# Safe peeling of low-degree features in $k$-mask assignment

In stitch-free assignment of a layer to $k$ masks, a feature with fewer than $k$ conflicts can be set aside without changing the minimum number of unresolved conflicts. Setting it aside lowers the conflict counts of its neighbours, so the step can be repeated. What remains at the end is the $k$-core of the conflict graph, and only this core needs to be optimised.

The result is derived twice below, first by constructing an assignment and then by bounding a polynomial that counts all assignments. Each derivation is applied to a via cluster under quadruple patterning, $k=4$.

## Definitions and statement

### Conflict graph and cost

The **conflict graph** $G=(V,E)$ has one vertex for each of the finitely many features of the layer. An edge, called a **conflict**, joins two distinct features that are too close to share a mask. Each such pair is entered once. The **degree** of a feature is its number of conflicts, and the features at the other ends are its **neighbours**.

An **assignment** $\sigma$ gives each feature $v$ one mask $\sigma(v)\in\{1,\dots,k\}$. Stitch-free means that the whole feature goes on that mask. Every feature may take any mask, whatever the others take. A conflict is **unresolved** when its two features share a mask. The cost of an assignment and the minimum cost are

$$
U_G(\sigma)=\sum_{\{u,v\}\in E}\delta_{\sigma(u),\sigma(v)},\qquad \mu(G)=\min_\sigma U_G(\sigma), \tag{1}
$$

where $\delta_{ab}$ is 1 for $a=b$ and 0 otherwise. An assignment of cost $\mu(G)$ is **optimal**, and $g(G)$ denotes the number of optimal assignments, with the masks regarded as distinguishable. A graph without features has one assignment, of cost zero.

Take any conflict graph $H$ and a feature $v$ of degree $d$ in it. Let $H'=H-v$ be the graph with $v$ and its conflicts deleted. An assignment $\sigma$ of $H$ consists of an assignment $\sigma'$ of $H'$ and a mask $a$ for $v$. If $n_a(\sigma')$ is the number of neighbours of $v$ that $\sigma'$ puts on mask $a$, separating the conflicts of $v$ from the rest in (1) gives

$$
U_H(\sigma)=U_{H'}(\sigma')+n_a(\sigma'),\qquad \sum_{a=1}^{k}n_a(\sigma')=d. \tag{2}
$$

### Peeling ends at the core

**Peeling** starts from $G_0=G$. At step $i$ it chooses a feature $v_i$ whose degree $d_i$ in the current graph $G_{i-1}$ is less than $k$, and forms $G_i=G_{i-1}-v_i$. It stops, after $r$ steps, when no such feature is left.

Call a set of features $k$-dense if each member has at least $k$ neighbours inside the set. A union of $k$-dense sets is $k$-dense, because enlarging a set takes no neighbour away from any member. There is therefore a largest $k$-dense set, possibly empty. This set, with the conflicts among its members, is the **$k$-core** $K$.

Peeling removes no feature of $K$. If it did, the first one removed would still have had its $k$ or more core neighbours at that step and would not have qualified. Conversely, the features left when peeling stops form a $k$-dense set, so they belong to $K$. Hence $G_r=K$, whatever choices were made along the way.

The result to be derived is

$$
\boxed{\mu(G)=\mu(K).} \tag{3}
$$

### A model via cluster

The model layout has nine vias on a square grid with an assumed pitch $p$ of 40 nm. Two vias conflict when their centres are closer than an assumed same-mask distance of 85 nm. The grid distances $p$, $\sqrt2\,p$ and $2p$ are 40 nm, 56.6 nm and 80 nm, and each gives a conflict. The next grid distance, $\sqrt5\,p$, is 89.4 nm and gives none.

| Via | Position in units of $p$ | Neighbours | Degree in $G$ |
|---|---|---|---|
| 1 | (0, 0) | 2, 3, 4, 5, 6 | 5 |
| 2 | (1, 0) | 1, 3, 4, 5, 6, 7, 8 | 7 |
| 3 | (0, 1) | 1, 2, 4, 5, 7 | 5 |
| 4 | (−1, 0) | 1, 2, 3, 5 | 4 |
| 5 | (0, −1) | 1, 2, 3, 4 | 4 |
| 6 | (2, 0) | 1, 2, 7, 8, 9 | 5 |
| 7 | (2, 1) | 2, 3, 6, 8, 9 | 5 |
| 8 | (3, 0) | 2, 6, 7, 9 | 4 |
| 9 | (3, 1) | 6, 7, 8 | 3 |

The cluster has 21 conflicts. With $k=4$, via 9 is the one via that qualifies at the start. Its removal lowers via 8 to degree 3. Removing via 8 leaves via 7 with degree 3, and removing via 7 leaves via 6 with degree 2. The removal order is thus 9, 8, 7, 6, with

$$
(d_1,d_2,d_3,d_4)=(3,3,3,2).
$$

Vias 1 to 5 form a cross in which every pair conflicts. Each has degree 4 within the cross, so the cross is the 4-core.

## Derivation 1: restriction and reinsertion

This route proves two opposite inequalities by turning an assignment of one graph into an assignment of the other.

### Step 1: deleting a feature cannot raise the minimum

Take an optimal assignment of $H$ and erase $v$ from it. What is left is an assignment $\sigma'$ of $H'$. Since $n_a\ge0$ in (2), its cost is at most $\mu(H)$. The minimum for $H'$ is no larger than the cost of this particular assignment, so

$$
\mu(H')\le U_{H'}(\sigma')\le\mu(H). \tag{4}
$$

This holds for any degree of $v$.

### Step 2: a feature of degree below $k$ has a free mask

Now let $d<k$, and take any assignment $\sigma'$ of $H'$. The $d$ neighbours of $v$ occupy at most $d$ different masks. At least $k-d\ge1$ masks therefore hold no neighbour of $v$; call them **free**. Put $v$ on a free mask $a$ and leave every other feature where it is. Then $n_a=0$, and (2) gives

$$
U_H(\sigma)=U_{H'}(\sigma'). \tag{5}
$$

Choosing $\sigma'$ optimal produces an assignment of $H$ with cost $\mu(H')$, so

$$
\mu(H)\le\mu(H'). \tag{6}
$$

### Step 3: repeat along the peeling sequence

Together, (4) and (6) give $\mu(H)=\mu(H-v)$ whenever $v$ has degree below $k$ in $H$. Each peeling step meets this condition with $H=G_{i-1}$ and $v=v_i$. Therefore

$$
\mu(G)=\mu(G_1)=\dots=\mu(G_r)=\mu(K),
$$

which is (3).

### The procedure that follows from the proof

1. Peel the graph, pushing each removed feature onto a stack.
2. Assign masks to the core.
3. Pop the features in the order $v_r,\dots,v_1$, giving each a mask that is free with respect to the features already placed.

When $v_i$ is popped, the features already placed are those of $G_i$. It therefore meets the same $d_i$ neighbours that it had when it was removed, and a free mask exists. By (5), the finished assignment has the same cost as the core assignment, whether or not that one was optimal.

The proof also locates the unresolved conflicts. The cost of an optimal assignment of $G$ is its cost inside the core, which is at least $\mu(K)$, plus the number of unresolved conflicts that touch a peeled feature. By (3) the total is $\mu(K)$, so the second contribution is zero. **Every optimal assignment is optimal on the core and resolves every conflict that touches a peeled feature.**

### Application to the cluster

Name the masks A, B, C and D. Five mutually conflicting vias on four masks force at least one pair to share. Putting vias 1 to 5 on A, B, C, D, C leaves the single unresolved conflict between vias 3 and 5, so $\mu(K)=1$. Reinsertion, taking the first free mask in alphabetical order, proceeds as follows.

| Via popped | Neighbours already placed | Free masks | Mask taken |
|---|---|---|---|
| 6 | 1 on A, 2 on B | C, D | C |
| 7 | 2 on B, 3 on C, 6 on C | A, D | A |
| 8 | 2 on B, 6 on C, 7 on A | D | D |
| 9 | 6 on C, 7 on A, 8 on D | B | B |

The whole cluster has one unresolved conflict, and by (3) no assignment does better. An exhaustive search needs to cover the $4^5$ = 1024 assignments of the core in place of the $4^9$ = 262144 assignments of the cluster.

Following every free choice counts the optimal assignments. An optimal core assignment selects one pair to share a mask and distributes the resulting four groups over the four masks, so $g(K)=\binom52\,4!$ = 240. Vias 8 and 9 each have one free mask, because the three neighbours placed before them conflict with one another and lie on different masks. The number of ways to place vias 6 and 7 depends on the sharing pair:

- **Pair 1, 2.** Via 6 has three free masks. Taking the mask of via 3 leaves two for via 7, and the other two choices leave one each, making 4 ways.
- **Pair 2, 3.** Via 6 has two free masks and each leaves two, making 4 ways.
- **Pair 1, 3.** Via 6 has two free masks and each leaves one, making 2 ways.
- **Any of the other seven pairs.** Vias 1, 2 and 3 lie on different masks. Via 6 takes either the mask of via 3, leaving two, or the fourth mask, leaving one, making 3 ways.

Hence $g(G)=4!\,(4+4+2+7\cdot3)$ = 744.

## Derivation 2: the lowest power of a counting polynomial

This route selects no assignment and uses none of (4) to (6). It sums over all assignments and reads the minimum cost from the behaviour of the sum near zero.

### Step 1: encode the minimum as an exponent

For a number $x$ with $0<x\le1$, define

$$
Z_G(x)=\sum_\sigma x^{U_G(\sigma)}=\sum_{j\ge0}N_j\,x^j, \tag{7}
$$

where $N_j$ is the number of assignments with $j$ unresolved conflicts. The lowest power present is $\mu=\mu(G)$, and its coefficient is $g(G)$:

$$
Z_G(x)=x^{\mu}\left[g(G)+N_{\mu+1}\,x+\dots\right].
$$

The coefficients are non-negative and add up to $k^{|V|}$, so the bracket lies between 1 and $k^{|V|}$. Its logarithm stays bounded while $\ln x\to-\infty$. Taking logarithms and dividing by $\ln x$ gives

$$
\mu(G)=\lim_{x\to0^+}\frac{\ln Z_G(x)}{\ln x}. \tag{8}
$$

### Step 2: sum over the mask of one feature

Insert (2) into (7) for the graph $H$, and carry out the sum over the mask of $v$ first:

$$
Z_H(x)=\sum_{\sigma'}x^{U_{H'}(\sigma')}\,f(\sigma',x),\qquad f(\sigma',x)=\sum_{a=1}^{k}x^{n_a(\sigma')}. \tag{9}
$$

The factor $f$ depends on the masks of the neighbours, so it cannot be taken out of the sum as it stands. It can be replaced by bounds that are independent of $\sigma'$.

### Step 3: bound the factor

For a positive integer $n$, the finite geometric series gives

$$
1-x^n=(1-x)(1+x+\dots+x^{n-1})\le n(1-x).
$$

Thus $1-n(1-x)\le x^n\le1$, which is Bernoulli's inequality together with a trivial upper bound, and which also holds for $n=0$. Apply it to each $n_a$, add the $k$ inequalities and use $\sum_a n_a=d$:

$$
k-d(1-x)\le f(\sigma',x)\le k. \tag{10}
$$

For $k=4$ and $d=3$ the lower bound is $1+3x$. The three possible distributions of the neighbours confirm it directly.

| Neighbours per mask | $f$ | $f-(1+3x)$ |
|---|---|---|
| 1, 1, 1, 0 | $1+3x$ | $0$ |
| 2, 1, 0, 0 | $2+x+x^2$ | $(1-x)^2$ |
| 3, 0, 0, 0 | $3+x^3$ | $(1-x)^2(2+x)$ |

The weights multiplying $f$ in (9) are positive and add up to $Z_{H'}(x)$. The ratio $Z_H/Z_{H'}$ is therefore a weighted average of $f$ and obeys the same bounds:

$$
k-d(1-x)\le\frac{Z_H(x)}{Z_{H'}(x)}\le k. \tag{11}
$$

### Step 4: multiply along the peeling sequence

For each peeling step, $k-d_i(1-x)\ge k-d_i\ge1$. All the lower bounds are positive, so the $r$ inequalities (11) can be multiplied. The polynomials of the intermediate graphs cancel, leaving

$$
1\le\prod_{i=1}^{r}\left[k-d_i(1-x)\right]\le\frac{Z_G(x)}{Z_K(x)}\le k^r. \tag{12}
$$

Taking logarithms gives $0\le\ln Z_G-\ln Z_K\le r\ln k$. For $x<1$ it follows that

$$
\left|\frac{\ln Z_G(x)}{\ln x}-\frac{\ln Z_K(x)}{\ln x}\right|\le\frac{r\ln k}{|\ln x|}.
$$

The right side tends to zero as $x\to0^+$. By (8) the left side tends to $|\mu(G)-\mu(K)|$. Hence $\mu(G)=\mu(K)$, which is (3) again.

Since the lowest powers agree, the ratio in (12) tends to the ratio of their coefficients. This bounds the number of optimal assignments:

$$
g(K)\prod_{i=1}^{r}(k-d_i)\le g(G)\le k^r\,g(K). \tag{13}
$$

### Application to the cluster

An assignment of the core splits its five vias into $b\le4$ groups, one for each mask in use. Each split can be placed on the masks in $4!/(4-b)!$ ways. Every pair in the core conflicts, so a group of $s$ vias contributes $s(s-1)/2$ unresolved conflicts. This gives all the coefficients of $Z_K$.

| Group sizes | Splits | Power $j$ | Coefficient $N_j$ |
|---|---|---|---|
| 2, 1, 1, 1 | 10 | 1 | 240 |
| 2, 2, 1 | 15 | 2 | 360 |
| 3, 1, 1 | 10 | 3 | 240 |
| 3, 2 | 10 | 4 | 120 |
| 4, 1 | 5 | 6 | 60 |
| 5 | 1 | 10 | 4 |

The lowest power is the first, so $\mu(G)=\mu(K)=1$. With removal degrees 3, 3, 3 and 2, inequality (12) reads

$$
(1+3x)^3(2+2x)\le\frac{Z_G(x)}{Z_K(x)}\le4^4 .
$$

Evaluating (7) over all assignments of the nine vias gives the following values.

| $x$ | $Z_K/x$ | $Z_G/x$ | Lower bound | $Z_G/Z_K$ |
|---|---|---|---|---|
| 0.1 | 278.5 | 2226.7 | 4.83 | 7.99 |
| 0.01 | 243.6 | 854.6 | 2.21 | 3.51 |
| 0.001 | 240.4 | 754.7 | 2.02 | 3.14 |

The polynomial $Z_G$ has no constant term, and its coefficient of $x$ is 744. This equals the count obtained by reinsertion and lies between the limits 480 and 61440 set by (13).

The ratio $Z_G/Z_K$ levels off at $g(G)/g(K)$ = 3.1 as $x\to0^+$, which shows that the two polynomials have the same lowest power. It is plotted for the cluster with $k=4$, together with the two bounds in (12). The ratio and both bounds meet at 256 for $x=1$, and the lower bound falls only to 2 as $x\to0^+$, so the ratio cannot vanish.

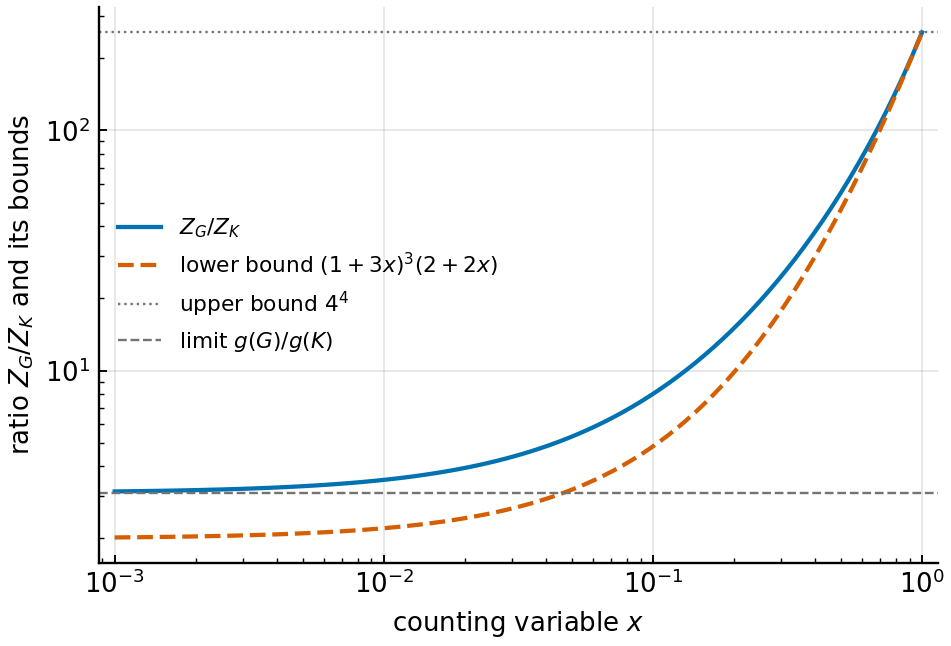

## What each route assumes

### Premises common to both

**The cost is a sum over conflicting pairs, with one mask per feature.** This gives the decomposition (2). A stitch would let one feature occupy two masks, which is outside the set of assignments over which (1) is minimised.

**The current degree is strictly below $k$.** The threshold cannot be raised to include degree $k$. Each via of the cross has degree 4, and deleting one leaves four vias that fit on four masks. The minimum would fall from 1 to 0. In the first route the failure appears as a via whose neighbours occupy all four masks. In the second it appears as $f=4x$, which vanishes as $x\to0$ and raises the lowest power.

**Every mask is open to the peeled feature.** Two conflicting vias that are both fixed to the same mask have degree 1, yet deleting either removes an unavoidable unresolved conflict. If a feature is restricted to $q$ masks, the free-mask count becomes at least $q-d$, and the sum in (9) has $q$ terms and is at least $q-d(1-x)$. Both routes then hold with the condition $d<q$ for that feature.

**No further constraint couples the features.** Consider one feature in conflict with seven others that have no conflicts among themselves. Its 4-core is empty and its minimum cost is zero. If each of the four masks is required to carry two features, the central feature must share with a neighbour and the minimum becomes 1. Equation (3) therefore does not extend to assignment under a mask-balance constraint.

### Premises of the constructive route

Step 1 needs the deleted conflicts to contribute a non-negative cost. Step 2 needs a resolved conflict to cost nothing. Neither step uses the fact that an unresolved conflict costs one unit, so the proof also holds with a non-negative weight on each conflict. The degree in the peeling rule remains the number of conflicts, whatever their weights.

The procedure relies on reinsertion in reverse order. Take the same core assignment of the cluster, but place the peeled vias in the order 9, 8, 7, 6, each on its first free mask. Via 9 takes A, via 8 takes C and via 7 takes D. Via 6 then finds neighbours on all four masks, and the cost rises to at least 2.

Under these premises the route delivers a mask assignment for the whole layer from any assignment of the core, at unchanged cost.

### Premises of the counting route

This route needs a finite graph, so that $k^{|V|}$ and $k^r$ stay fixed while $x\to0^+$. It needs positive terms in (7), so that the lowest power cannot cancel and $Z_H/Z_{H'}$ is a weighted average of $f$. The variable $x$ is a counting device and stands for no process quantity.

Integer exponents enter through the geometric series. With non-negative weights, $x^{n_a}$ is replaced by $x^{w_a}$, where $w_a$ is the total weight of the conflicts between $v$ and its neighbours on mask $a$. The bound $1-n_a\le x^{w_a}\le1$ still holds, since $w_a=0$ when $n_a=0$ and the left side is at most zero otherwise. It gives $k-d\le f\le k$. Equation (8) holds for a finite sum of real powers as well, so (3) follows for weighted conflicts too.

Under these premises the route delivers the equality of the minima without producing an assignment, together with the bounds (13) on the number of optimal assignments.